Backward propagation of variance with two parameters: when do nonnegative variances exist?

Two spreads are measured, and two hidden spreads are to be inferred from them. The equations are linear, so a solution is easy to write down, but a variance below zero describes no random quantity. This guide derives the condition on the measured spreads that keeps both inferred variances at or above zero. At each line marked "Predict", stop and write an answer before reading on.

1. Premises and claim

Let p1 and p2 be two parameters, with means μ1 and μ2. Let e1 and e2 be two observables.

Premise 1 (linear response). With constants m1 and m2,

e1 = m1 + S11 (p1 − μ1) + S12 (p2 − μ2)
e2 = m2 + S21 (p1 − μ1) + S22 (p2 − μ2)

The first index of a sensitivity Sij names the observable, the second the parameter. All four sensitivities are known, real and nonzero.

Premise 2 (independence). p1 and p2 are independent random variables with finite variances v1 and v2.

Premise 3 (data). The numbers X1 = Var(e1) > 0 and X2 = Var(e2) ≥ 0 are given. They stand for the variances themselves, without sampling error.

Define the signed sensitivity ratios and their squares:

a = S21/S11,  b = S22/S12,  A = a²,  B = b²

Premise 4 (distinct squares). A ≠ B.

Define also the measured ratio r = X2/X1. The quantities A, B and r all carry the unit of e2² divided by the unit of e1², so they can be compared.

Claim. Variances v1 ≥ 0 and v2 ≥ 0 that reproduce X1 and X2 exist if and only if

min(A, B) ≤ r ≤ max(A, B)

When they exist, they are unique.

2. The forward equations

Predict: when e1 − m1 is squared and averaged, three terms appear. Which of them survives independence?

Write δ1 = p1 − μ1 and δ2 = p2 − μ2. Both have mean zero, so e1 has mean m1. Squaring the deviation gives

(e1 − m1)² = S11² δ1² + 2 S11 S12 δ1 δ2 + S12² δ2²

Now average each term. The means of δ1² and δ2² are v1 and v2 by the definition of variance. Independence makes the mean of the product equal to the product of the means, so the mean of δ1 δ2 is 0 · 0 = 0. The two squared terms survive and the cross term vanishes. The same steps apply to e2, and the result is

X1 = S11² v1 + S12² v2   (1)
X2 = S21² v1 + S22² v2   (2)

The sensitivities enter through their squares. Reversing the sign of any one of them leaves (1) and (2) unchanged.

3. The ratio is a weighted mean

Predict: if p1 alone varied, what would r be? And if p2 alone varied?

With v2 = 0 and v1 > 0, equations (1) and (2) give r = S21²/S11² = A. With v1 = 0 and v2 > 0 they give r = S22²/S12² = B. The numbers A and B are thus the variance ratios that each parameter produces by itself.

Predict: where does r lie when both parameters vary?

Let w be the share of X1 that comes from p1:

w = S11² v1 / X1   (3)

Equation (1) then makes the share from p2 equal to

1 − w = S12² v2 / X1   (4)

The definitions of A and B give S21² = A S11² and S22² = B S12². Put these into (2):

X2 = A (S11² v1) + B (S12² v2)

Divide by X1 and use (3) and (4):

r = w A + (1 − w) B   (5)

The measured ratio is a mean of A and B, and the weights are the two shares of Var(e1).

4. Necessity: feasible variances force r into the interval

Suppose v1 ≥ 0 and v2 ≥ 0 satisfy (1) and (2).

Predict: what range does this impose on w?

Since S11² > 0 and X1 > 0, equation (3) gives w ≥ 0. Since S12² > 0, equation (4) gives 1 − w ≥ 0. Hence 0 ≤ w ≤ 1.

Replace both A and B in (5) by the smaller of the two. Because neither weight is negative, this cannot raise the right-hand side, so

r ≥ w min(A, B) + (1 − w) min(A, B) = min(A, B)

Replacing both by the larger one cannot lower the right-hand side, so r ≤ max(A, B). This proves one direction of the claim.

5. Sufficiency: every r in the interval can be reached

Now start from the data. Suppose that r lies between A and B, endpoints included.

Predict: equation (5) contains one unknown. Solve it for w, and name the premise that permits the division.

Rewrite (5) as r − B = w (A − B). Premise 4 permits division by A − B:

w = (r − B)/(A − B)   (6)

Subtracting this from 1 gives

1 − w = (A − r)/(A − B)   (7)

Check the signs in both possible orders.

If A > B, then B ≤ r ≤ A. Both numerators are at least zero and the common denominator is positive.

If A < B, then A ≤ r ≤ B. Both numerators are at most zero and the common denominator is negative.

In either order w ≥ 0 and 1 − w ≥ 0. Define the variances by inverting (3) and (4):

v1 = w X1/S11²,  v2 = (1 − w) X1/S12²   (8)

Both are nonnegative. It remains to confirm that they reproduce the data. In (1),

S11² v1 + S12² v2 = w X1 + (1 − w) X1 = X1

In (2),

S21² v1 + S22² v2 = [w A + (1 − w) B] X1 = r X1 = X2

These numbers also belong to actual random variables. Choose independent normal variables with means μ1 and μ2 and variances v1 and v2, and use a constant wherever a variance is zero. Premise 1 then turns them into observables with variances X1 and X2. This proves the other direction.

6. Uniqueness and explicit formulas

Any solution of (1) and (2) has a share w obeying (5). Equation (5) fixes w through (6), and w fixes v1 and v2 through (8). The solution is therefore unique.

Insert (6) and (7) into (8), and use r X1 = X2:

v1 = (X2 − B X1) / [S11² (A − B)]   (9)
v2 = (A X1 − X2) / [S12² (A − B)]   (10)

The determinant of the linear system leads to the same requirement:

S11² S22² − S12² S21² = S11² S12² (B − A)

It is nonzero precisely when A ≠ B, because S11 and S12 are nonzero.

Predict: if r falls outside the interval, which formal variance is negative?

Write (5) as r = B + w (A − B). As w runs from 0 to 1, r runs from B to A. If r lies beyond A, on the side away from B, then w > 1 and v2 < 0. If r lies beyond B, on the side away from A, then w < 0 and v1 < 0. The two cannot be negative together, because their contributions in (1) must add up to the positive number X1.

The side on which the data leave the interval therefore identifies the negative variance. At the endpoint r = A the solution has v2 = 0, and at r = B it has v1 = 0. Both endpoints belong to the feasible set because a zero variance is allowed.

7. What each premise contributes

Positive X1. Suppose instead that X1 = 0. Equation (1) is then a sum of two nonnegative terms equal to zero, so v1 = v2 = 0. Equation (2) then requires X2 = 0. This case is settled without the ratio r, which would be undefined.

Distinct squares.

Predict: what happens to the interval and to the solution if A = B?

Equation (5) becomes r = A for every w. If the data give r ≠ A, no solution exists. If they give r = A, each w from 0 to 1 yields an acceptable pair through (8), so there are infinitely many solutions. Feasibility then survives at one point, and uniqueness is lost.

It is the squares that must differ. With a = −b the sensitivity matrix itself has determinant S11 S12 (b − a) = 2b S11 S12, which is nonzero. Paired deviations of e1 and e2 could then be inverted, yet X1 and X2 alone would not determine v1 and v2.

Independence. Let the parameters have covariance k instead. The cross term of section 2 returns, and

Var(ei) = Si1² v1 + 2 Si1 Si2 k + Si2² v2

Take the dimensionless example S11 = S12 = S22 = 1 and S21 = 2, so that A = 4 and B = 1. Let v1 = v2 = 1 and k = −7/8. This is a permitted covariance, since k² < v1 v2.

Predict: does r stay between 1 and 4?

Var(e1) = 1 − 7/4 + 1 = 1/4
Var(e2) = 4 − 7/2 + 1 = 3/2

The ratio is 6, outside the interval, although both parameter variances are positive. A ratio outside the interval thus contradicts the premises taken together. By itself it does not tell which premise fails.

8. How the split responds to the data

Hold X1 fixed and change X2 by ΔX2. Equations (9) and (10) are linear in X2, so

Δv1 = ΔX2 / [S11² (A − B)]
Δv2 = −ΔX2 / [S12² (A − B)]

One variance rises while the other falls. At fixed S11 and S12, halving the difference A − B doubles both responses. The separation of A and B thus sets the width of the feasible interval and, at fixed S11 and S12, also the response of the extraction to a change in X2.

Predict: what happens if X1 and X2 are both multiplied by the same positive factor?

The ratio r is unchanged, so feasibility and the share w are unchanged. By (8), v1 and v2 are multiplied by that factor.

9. A further test from the covariance of the observables

The extraction uses two variances. If e1 and e2 are measured on the same devices, their covariance is a third datum.

Predict: can its value be chosen freely once X1 and X2 are known?

Multiply the two deviations of Premise 1 and average. The cross terms vanish by independence:

Cov(e1, e2) = S11 S21 v1 + S12 S22 v2

Use S21 = a S11 and S22 = b S12, then (3) and (4):

Cov(e1, e2) = X1 [w a + (1 − w) b] = X1 [b + w (a − b)]

From (6), w = (r − b²)/(a² − b²). Since a² − b² = (a − b)(a + b), neither factor is zero, and w (a − b) = (r − b²)/(a + b). Therefore

Cov(e1, e2) = X1 [b (a + b) + r − b²]/(a + b) = (X2 + a b X1)/(a + b)   (11)

The covariance is fixed by the two variances and the sensitivities. A measured covariance that differs from (11) contradicts the premises even when r lies in the feasible interval. Here the signs of a and b matter, in contrast to the variance equations.

10. The condition for a FinFET

Apply the result to an n-channel FinFET. The parameters are the gate length L (p1) and the gate work function Φ (p2), with Φ expressed as an energy. The observables are the linear threshold voltage (e1), taken at the low drain voltage Dlin, and the saturation threshold voltage (e2), taken at the high drain voltage Dsat. Let q be the positive elementary charge.

Assume a model threshold at drain voltage D:

VT = V0 + Φ/q − (K0 + K1 D) exp[−L/(2λ)]

The constants V0, K0 > 0, K1 > 0 and λ > 0 are independent of L and Φ. The last term lowers the threshold at short gate length, and lowers it further at higher drain voltage. In line with Premise 1, threshold deviations are represented by the first-order terms of this model at the nominal gate length.

Predict: what are the signs of the four sensitivities?

Differentiating the exponential brings down −1/(2λ), which cancels the minus sign in front of the term:

S11 = (K0 + K1 Dlin)/(2λ) · exp[−L/(2λ)]
S21 = (K0 + K1 Dsat)/(2λ) · exp[−L/(2λ)]
S12 = S22 = 1/q

All four are positive. The signed ratios are

a = (K0 + K1 Dsat)/(K0 + K1 Dlin),  b = 1

Since Dsat > Dlin > 0, a > 1. Thus A = a² > B = 1, and Premise 4 holds. The exponential and the factor 2λ have cancelled from a, so in this model the feasible interval depends neither on L nor on λ.

Let σlin and σsat be the standard deviations of the two thresholds. The condition 1 ≤ r ≤ a² becomes, after taking positive square roots,

σlin ≤ σsat ≤ a σlin   (12)

Predict: which parameter variance vanishes at each end?

At σsat = σlin the ratio is r = B, so Var(L) = 0. At σsat = a σlin it is r = A, so Var(Φ) = 0.

Formulas (9) and (10) become

Var(L) = (σsat² − σlin²) / [S11² (a² − 1)]
Var(Φ) = q² (a² σlin² − σsat²) / (a² − 1)

11. Numerical illustration

Consider a model FinFET with nominal gate length L = 20 nm, Dlin = 0.05 V and Dsat = 0.7 V. The assumed model parameters are λ = 5 nm, K0 = 0.4 V and K1 = 0.5. The stipulated threshold spreads are σlin = 12 mV and σsat = 15 mV. The extracted values belong to this model.

Step 1: sensitivities. The gate-length sensitivities are S11 = 5.75 mV/nm and S21 = 10.2 mV/nm. The work-function sensitivities are both 1 mV/meV.

Step 2: feasible interval. The signed ratio is a = 1.76, so A = 3.11 and B = 1. By (12), σsat must lie between 12 mV and 21.2 mV.

Predict: is the stipulated pair feasible?

Step 3: test. The measured ratio is r = 1.56. It lies between B and A, so both variances are positive.

Step 4: split. Equation (6) gives w = 0.266. This is the share of the linear-threshold variance that comes from gate length. The corresponding share of the saturation-threshold variance is w A/r = 0.530.

Step 5: extraction. The variances are

Var(L) = 1.16 nm²,  so σL = 1.08 nm
Var(Φ) = 106 meV²,  so σΦ = 10.3 meV

Inserted into (1) and (2), they return the two stipulated spreads.

Step 6: covariance. Equation (11), divided by σlin σsat, predicts a correlation coefficient of 0.963 between the two thresholds.

Predict: keep σlin, but lower σsat to 11 mV. Which variance fails?

The ratio becomes r = 0.840, which is below B = 1. The formal solution has Var(L) = −0.329 nm². No independent pair of gate-length and work-function variations with these sensitivities can produce that pair of spreads.

The plot below shows the formal shares w and 1 − w of the linear-threshold variance against σsat, with σlin held at 12 mV and the sensitivities of step 1 unchanged. Both shares are nonnegative only from σsat = σlin to σsat = a σlin, endpoints included. Below this interval the gate-length share is negative, and above it the work-function share is negative.

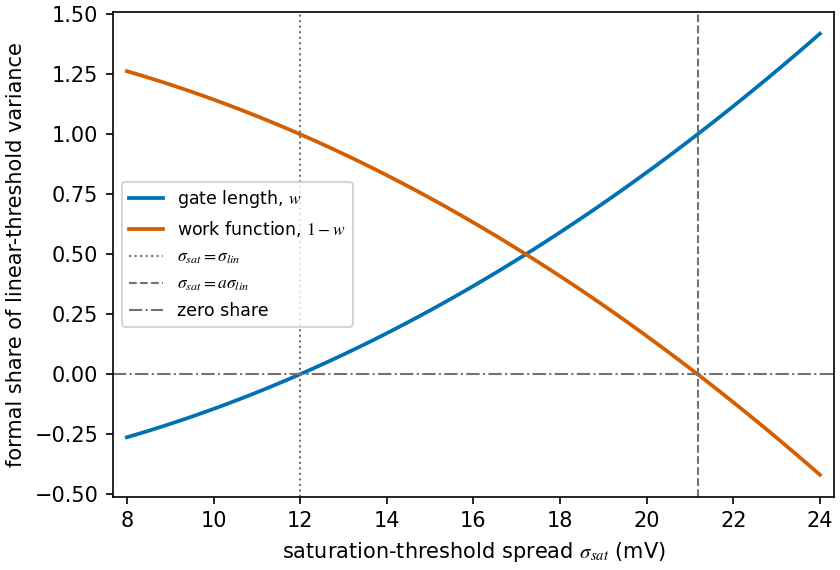

